\section{Drift suppression by a parallel projection liner}

\subsection*{The model cell}

A projection liner is a conducting film of constant resistance that runs along a phase-change film and gives the read current a path around the amorphous region. Consider a line cell of length $L$ and width $w$, made of a phase-change film of thickness $d$ on a liner of thickness $h$. It is a model for a cell of the kind formed by Ge$_2$Sb$_2$Te$_5$ on a TiN-based liner: its material parameters are assumed, and the numerical results belong to the model. A reset pulse ending at time $t=0$ leaves an amorphous segment of length $a$ that fills the cross-section of the phase-change film. The remaining length $L-a$ is crystalline. We adopt four premises.

\begin{enumerate}
\item Reading is ohmic and does not change the state of the cell.
\item The potential is uniform over each cross-section of the two-layer stack, and neither the interface nor the electrodes add resistance.
\item The length $a$ and the resistivities $\rho_l$ of the liner and $\rho_c$ of the crystalline phase are independent of time and temperature.
\item The cell ages at a temperature $T_0$. For $t\ge t_0$, a brief read at temperature $T$ finds the amorphous resistivity
\begin{equation}
\rho_a(t,T)=\rho_0\left(\frac{t}{t_0}\right)^{\nu}
\exp\left[\frac{E}{k_B}\left(\frac1T-\frac1{T_0}\right)\right],
\label{eq:rho}
\end{equation}
where the drift exponent $\nu$ and the activation energy $E$ are positive constants and $k_B$ is Boltzmann's constant.
\end{enumerate}

The sheet resistances are $s_a=\rho_a/d$, $s_c=\rho_c/d$ and $s_l=\rho_l/h$. By the second premise the two layers conduct in parallel in each slice of the line, and successive slices add in series. The amorphous segment, $R_a=s_a a/w$, and the liner beneath it, $R_l=s_l a/w$, thus form a resistance $R_p$ in series with the resistance $R_s$ of the rest of the line:
\begin{equation}
R_{\mathrm{cell}}=R_p+R_s,\qquad
R_p=\frac{R_aR_l}{R_a+R_l},\qquad
R_s=\frac{L-a}{w}\,\frac{s_cs_l}{s_c+s_l}.
\label{eq:circuit}
\end{equation}

\subsection*{Instantaneous exponent and accumulated drift}

Define the instantaneous exponent of the lined segment as $\nu_{\mathrm{eff}}=\partial\ln R_p/\partial\ln t$ at fixed read temperature. In $1/R_p=1/R_a+1/R_l$ the last term is constant, so differentiation with respect to $\ln t$ gives $\nu_{\mathrm{eff}}/R_p=\nu/R_a$. Hence
\begin{equation}
\nu_{\mathrm{eff}}=\nu\,\frac{R_l}{R_a+R_l}=\frac{\nu}{1+x},
\qquad
x=\frac{R_a}{R_l}=\frac{\rho_a h}{\rho_l d}.
\label{eq:nueff}
\end{equation}
The liner carries the fraction $f=x/(1+x)$ of the current and the amorphous film the fraction $1/(1+x)$. The exponent of the segment is therefore the exponent of the amorphous phase, weighted by the share of the current that passes through that phase. It tends to $\nu$ for $x\to0$, and it tends to zero as $\nu/x$ for $x\to\infty$.

Since $R_s$ is constant, the exponent at the terminals is
\begin{equation}
\nu_{\mathrm{cell}}=\frac{\partial\ln R_{\mathrm{cell}}}{\partial\ln t}
=\nu_{\mathrm{eff}}\,\frac{R_p}{R_p+R_s},
\label{eq:nucell}
\end{equation}
which cannot exceed $\nu_{\mathrm{eff}}$ and equals it when $R_s=0$.

For reads at $T_0$ write $x=x_0u$, with $u=(t/t_0)^\nu$ and $x_0=\rho_0h/(\rho_ld)$. From $R_p=R_lx/(1+x)$, the relative rise accumulated since $t_0$ is
\begin{equation}
D(t)=\frac{R_p(t)}{R_p(t_0)}-1=\frac{u-1}{1+x_0u}.
\label{eq:D}
\end{equation}
Its derivative with respect to $u$ is $(1+x_0)/(1+x_0u)^2$, so $D$ rises monotonically toward the limit $1/x_0$. The area under the curve of $\nu_{\mathrm{eff}}$ against $\ln t$ is the total change of $\ln R_p$,
\begin{equation}
\int_{t_0}^{\infty}\nu_{\mathrm{eff}}\,\frac{dt}{t}=\ln\left(1+\frac1{x_0}\right),
\label{eq:area}
\end{equation}
and is independent of $\nu$.

\subsection*{The question}

The reference cell has $L=200$~nm, $w=50$~nm, $d=10$~nm, $h=4$~nm and $a=50$~nm. It is read at $t_0=1$~s and $T_0=300$~K. Its assumed material parameters are $\rho_0=10~\Omega\,$cm, $\rho_c=0.01~\Omega\,$cm, $\rho_l=0.2~\Omega\,$cm, $\nu=0.1$ and $E=0.3$~eV. These give $R_a=10$~M$\Omega$, $R_l=500$~k$\Omega$, $R_p=476$~k$\Omega$ and $R_s=29.4$~k$\Omega$. Thus $x_0=20$, the liner carries 95.2\% of the current, and the exponents are $\nu_{\mathrm{eff}}=0.00476$ and $\nu_{\mathrm{cell}}=0.00448$.

Let a prime mark a value after a change. In which direction, and by what factor $Q=\nu_{\mathrm{eff}}'/\nu_{\mathrm{eff}}$, does the exponent respond to each of the following changes, made one at a time?

\begin{enumerate}
\item[(a)] The liner is made twice as thick.
\item[(b)] The read is postponed to $t_1=10000$~s.
\item[(c)] The read temperature is raised to $T_1=350$~K.
\item[(d)] The amorphous segment is made twice as long, at fixed $L$.
\item[(e)] The second premise is relaxed: current enters and leaves the liner beneath the amorphous segment at the two ends of that segment, with no exchange in between, through an assumed total interface resistance $R_i=250$~k$\Omega$ that is constant in time.
\item[(f)] The exponent $\nu$ is doubled at fixed $\rho_0$, and the two cells are compared at $t_0$ and again at $t_1$.
\end{enumerate}

\subsection*{Prediction by reasoning}

At fixed $\nu$, a change that diverts current from the amorphous film into the liner lowers the exponent, and a change that sends current back raises it. Because the liner carries most of the reference current, we estimate sizes from the limiting form $\nu/x$ of Eq.~\eqref{eq:nueff}. If a change multiplies $x$ by $\lambda$ at fixed $\nu$, the estimate is $Q_{\mathrm{est}}=1/\lambda$.

\paragraph{(a) Thicker liner.} The conductance of the liner doubles while that of the amorphous film stays the same. Then $\lambda=2$, and the exponent should fall to about half its value.

\paragraph{(b) Later read.} Drift raises $R_a$ and so moves current into the liner. Here $\lambda=u_1=(t_1/t_0)^\nu=2.51$, and the exponent should fall by the factor 0.398.

\paragraph{(c) Warmer read.} Heating lowers $R_a$ and leaves $R_l$ unchanged, so current returns to the drifting film. Equation~\eqref{eq:rho} gives $\lambda=\exp[(E/k_B)(1/T_1-1/T_0)]=0.191$, and the exponent should rise by the factor 5.25.

\paragraph{(d) Longer segment.} Both $R_a$ and $R_l$ double, so the current divides as before and $\nu_{\mathrm{eff}}$ should not change. The terminal exponent should rise, because $R_p$ grows while $R_s$ shrinks. By Eq.~\eqref{eq:nucell} its relative rise cannot exceed the reference value of $R_s/R_p$, which is 6.18\%.

\paragraph{(e) Interface resistance.} The constant branch now has the resistance $R_l+R_i$, which takes the place of $R_l$ in Eq.~\eqref{eq:nueff}. The bypass is less conductive, $\lambda=R_l/(R_l+R_i)=0.667$, and the exponent should rise by the factor 1.50.

\paragraph{(f) Faster intrinsic drift.} Two effects compete. The numerator of $\nu/x$ doubles, but $x$ grows from $x_0u$ to $x_0u^2$, so that $\lambda=u$ and $Q_{\mathrm{est}}=2/u$. At $t_0$ the exponent should double. The area in Eq.~\eqref{eq:area} is the same for both cells, so an exponent that starts higher must be lower at some later time. The estimate places the reversal at $u=2$, that is, at $t=2^{1/\nu}t_0=1024$~s, and so predicts a decrease at $t_1$.

\subsection*{Calculation}

For small changes, Eq.~\eqref{eq:nueff} gives $d\ln\nu_{\mathrm{eff}}=d\ln\nu-f\,d\ln x$. Inserting Eq.~\eqref{eq:rho} and varying $h$, $t$, $T$ and $\nu$, we obtain
\begin{equation}
d\ln\nu_{\mathrm{eff}}=-f\,d\ln h-f\nu\,d\ln t+\frac{fE}{k_BT}\,d\ln T
+\left(1-f\nu\ln\frac{t}{t_0}\right)d\ln\nu .
\label{eq:diff}
\end{equation}
The first three coefficients have the signs predicted in (a), (b) and (c). The last is positive at $t_0$ and becomes negative once $f\nu\ln(t/t_0)$ exceeds 1, in agreement with the reversal predicted in (f).

For a finite change $x\to\lambda x$ at fixed $\nu$,
\begin{equation}
Q=\frac{1+x}{1+\lambda x}=\frac{1}{(1-f)+f\lambda},
\qquad
\frac{Q_{\mathrm{est}}}{Q}-1=\frac{1/\lambda-1}{1+x},
\label{eq:Q}
\end{equation}
where $x$ and $f$ are the values before the change. The denominator $(1-f)+f\lambda$ is a weighted mean of 1 and $\lambda$, so $Q$ lies between 1 and $1/\lambda$. For $\lambda\ne1$ the estimate therefore has the correct direction and overstates the size of the response. In case (f), Eq.~\eqref{eq:nueff} gives instead
\begin{equation}
Q=\frac{2(1+x_0u)}{1+x_0u^2}.
\label{eq:Qnu}
\end{equation}
The table lists the results. Its last row is referred to the unchanged cell read at $t_1$, whose exponent appears in row (b).

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $\lambda$ & $Q_{\mathrm{est}}$ & $Q$ & $\nu_{\mathrm{eff}}'$\\
\hline
(a) $h\to2h$ & 2 & 0.500 & 0.512 & 0.00244\\
(b) $t_0\to t_1$ & 2.51 & 0.398 & 0.410 & 0.00195\\
(c) $T_0\to T_1$ & 0.191 & 5.25 & 4.36 & 0.0208\\
(d) $a\to2a$ & 1 & 1 & 1 & 0.00476\\
(e) $R_l\to R_l+R_i$ & 0.667 & 1.50 & 1.47 & 0.00698\\
(f) $\nu\to2\nu$, at $t_0$ & 1 & 2 & 2 & 0.00952\\
(f) $\nu\to2\nu$, at $t_1$ & 2.51 & 0.796 & 0.806 & 0.00157\\
\hline
\end{tabular}
\end{center}

\paragraph{Thickness and read window.} The thicker liner of case (a) also reduces the contrast between the stored states. The fully crystalline line has the resistance $R_{\mathrm{set}}=(L/w)s_cs_l/(s_c+s_l)$. Define the read window as $M=R_{\mathrm{cell}}/R_{\mathrm{set}}-1$. Subtracting $R_{\mathrm{set}}$ from Eq.~\eqref{eq:circuit} and dividing by it gives
\begin{equation}
M=\frac aL\,\frac{s_a/s_c-1}{1+x}=M_0\,\frac{\nu_{\mathrm{eff}}}{\nu},
\qquad
M_0=\frac aL\left(\frac{s_a}{s_c}-1\right),
\label{eq:M}
\end{equation}
where $M_0$ is the window without a liner. A change of liner thickness thus multiplies the window and the exponent by the same factor. The window is 250 without a liner, 11.9 in the reference cell and 6.09 in case (a).

By Eq.~\eqref{eq:D}, keeping the accumulated rise below a tolerance $\epsilon$ for all $t\ge t_0$ requires $x_0\ge1/\epsilon$, or $h\ge\rho_ld/(\epsilon\rho_0)$. For $\epsilon=1$\% the least thickness is 20~nm, and it leaves a window of 2.47 at $t_0$.

\paragraph{Time.} In case (b) the exponent falls as the cell ages, so $R_p$ does not follow a single power law. Between $t_0$ and $t_1$ the amorphous resistance rises by 151\%, whereas $R_p$ rises by 2.95\%. The limit of the rise of $R_p$ for $t\to\infty$ is 5\%, so more than half of it has occurred by $t_1$.

\paragraph{Temperature.} At the reference point Eq.~\eqref{eq:diff} gives a relative increase of the exponent of $fE/(k_BT_0^2)$ per unit temperature, or 3.68\% per kelvin. At $T_1$ the ratio $x$ has fallen to 3.81 and the liner's share of the current to 79.2\%. By Eq.~\eqref{eq:Q} the estimate then exceeds the calculated factor by 20.2\%, the largest relative discrepancy in the table. Since $x$ is proportional to $\rho_ah$, restoring the reference exponent at $T_1$ takes a liner of thickness $h/\lambda=21.0$~nm.

\paragraph{Length and interface.} In case (d), $R_p$ becomes 952~k$\Omega$ and $R_s$ becomes 19.6~k$\Omega$. The terminal exponent rises by 4.03\% to 0.00467, within the predicted bound. Levels programmed through different lengths $a$ share one value of $\nu_{\mathrm{eff}}$, so at equal age and read temperature the ratios of their resistances $R_p$ stay constant. The interface resistance of case (e) removes this property, because then
\begin{equation}
x=\frac{s_aa}{s_la+wR_i}
\label{eq:xi}
\end{equation}
increases with $a$. Longer segments now have smaller exponents: with $R_i$ present, doubling $a$ lowers $\nu_{\mathrm{eff}}$ from 0.00698 to 0.00588.

\paragraph{Intrinsic exponent.} Setting $Q=1$ in Eq.~\eqref{eq:Qnu} gives $x_0u^2-2x_0u-1=0$. Its positive root fixes the time of the reversal,
\begin{equation}
t^{*}=t_0\left(1+\sqrt{1+\frac1{x_0}}\right)^{1/\nu}=1160~\mathrm{s},
\label{eq:tstar}
\end{equation}
which is later than the estimate of 1024~s and earlier than $t_1$. The accumulated drift shows no such reversal, because $D$ increases with $u$ and doubling $\nu$ replaces $u$ by $u^2>u$ for $t>t_0$. At $t_1$ the cell with doubled $\nu$ has risen by 4.17\%, against 2.95\% for the reference cell. Equations~\eqref{eq:circuit} and~\eqref{eq:nueff} give $\nu_{\mathrm{eff}}=\nu(R_l-R_p)/R_l$. Beyond $t^{*}$ the cell with doubled $\nu$ has the smaller instantaneous exponent because its remaining gap $R_l-R_p$ is then less than half that of the reference cell, which outweighs the doubling of $\nu$.

The read time $t$ runs along the logarithmic axis of the figure, which shows $\nu_{\mathrm{eff}}$ for the intrinsic exponents 0.1 and 0.2, both with $x_0=20$ and read at $T_0=300$~K. The cell with doubled $\nu$ starts at twice the reference value, falls faster and crosses the reference curve at $t^{*}=1160$~s, so that it already lies below it at $t_1$. By Eq.~\eqref{eq:area} the two curves, continued to $t\to\infty$, have the same area beneath them: the excess before $t^{*}$ is exactly balanced by the deficit after it.

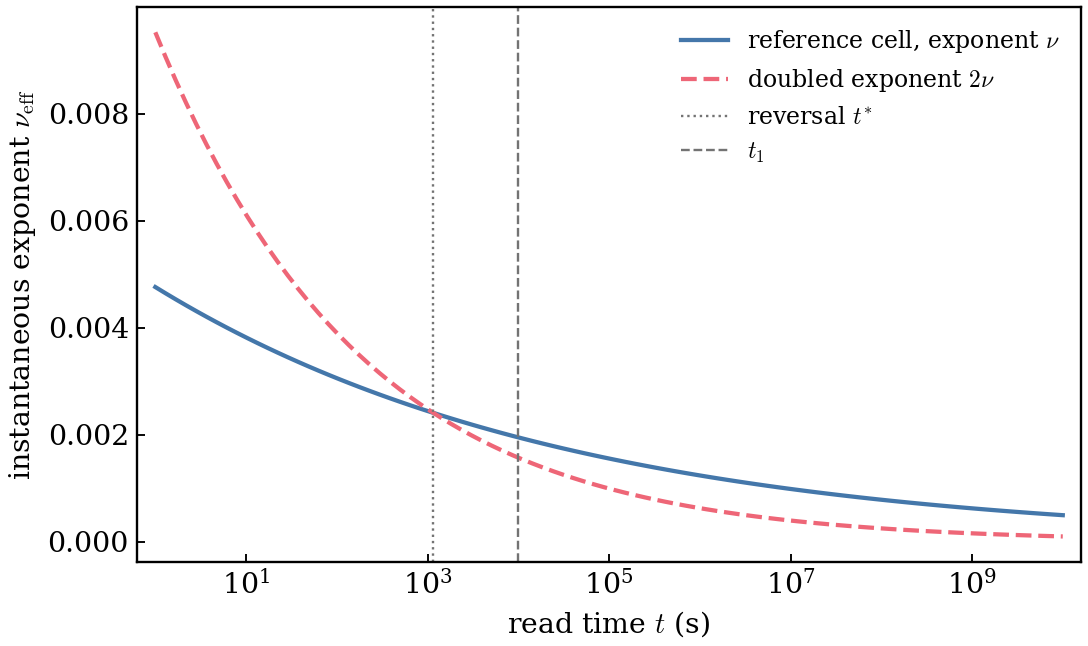

